The model film, 260 nm thick with material parameters close to those of copper, creeps by diffusion of atoms along its grain boundaries (Coble creep). In Fig. 1b the three service curves have the same shape and differ only by a vertical shift. Annealing sets the grain size $d$, which enters the rate as $d^{-3}$, while the service temperature $T$ enters through a separate factor, $T^{-1}\exp(-Q_b/k_BT)$. The shift therefore measures the activation energy $Q_b$ of boundary diffusion, which is not plotted. Let $R$ be the ratio of the 584 K rate to the 443 K rate, read on the flat right-hand ends of the pink and black curves. Then

$$Q_b = \frac{k_B\,\ln\left(R\cdot 584/443\right)}{1/443\ \mathrm{K}-1/584\ \mathrm{K}} \approx (0.158\ \mathrm{eV})\,\ln(1.32\,R).$$

The result is close to 1.0 eV. Because $R$ stands inside a logarithm, misreading it by 10 % moves $Q_b$ by only about 0.02 eV.

With $Q_b$ known, the benefit of annealing can be expressed as a temperature. The right-hand end of the pink curve lies below the left-hand end of the black one: the coarse-grained film at 584 K creeps more slowly than the fine-grained film at 443 K. How much hotter could the coarse film run before the two rates match? If $r$ is the ratio of the black left-hand plateau to the pink right-hand plateau, the matching temperature $T_m$ follows from

$$\frac{1}{T_m} \approx \frac{1}{584\ \mathrm{K}}-\frac{k_B}{Q_b}\ln r,$$

which gives about 655 K; the neglected $1/T$ prefactor adds some 5 K. At equal stress and equal creep rate, coarsening is thus worth roughly 210 K of service temperature. Both films in this comparison should keep their grain size in service. At 443 K the boundaries hardly move within the annealing time, and the coarse film has already reached the pinning limit, seen as the plateau of the solid curve in Fig. 1a.

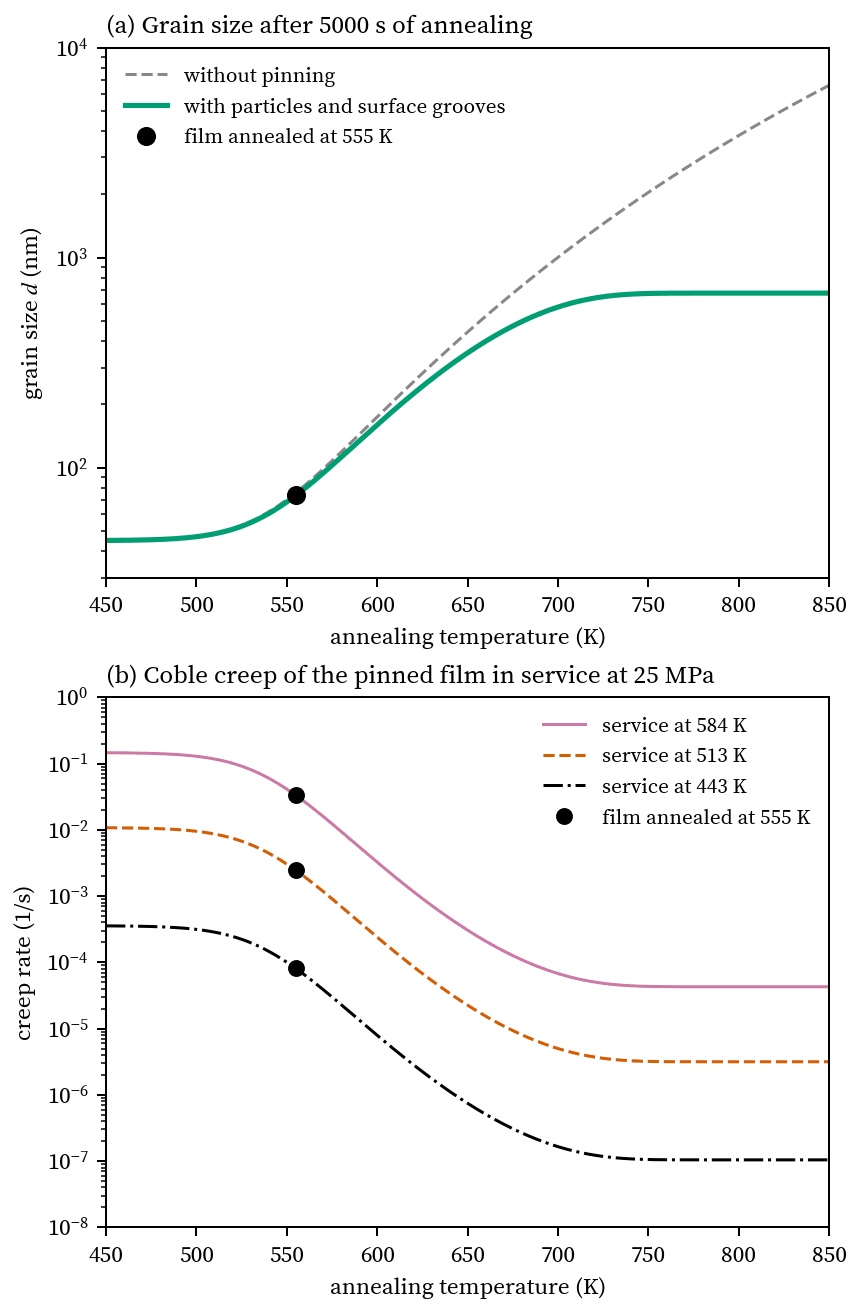

**Figure 1.** Calculated grain growth and creep of a thin film on a substrate. **(a)** Grain size after 5000 s at the annealing temperature, starting from 45 nm, without pinning (dashed) and with boundaries held back by particles and surface grooves (solid). **(b)** Coble creep rate of the pinned film at 25 MPa for three service temperatures, plotted against the temperature of the earlier anneal. Grain size is held fixed during service. Black circles mark the film annealed at 555 K. All vertical axes are logarithmic.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
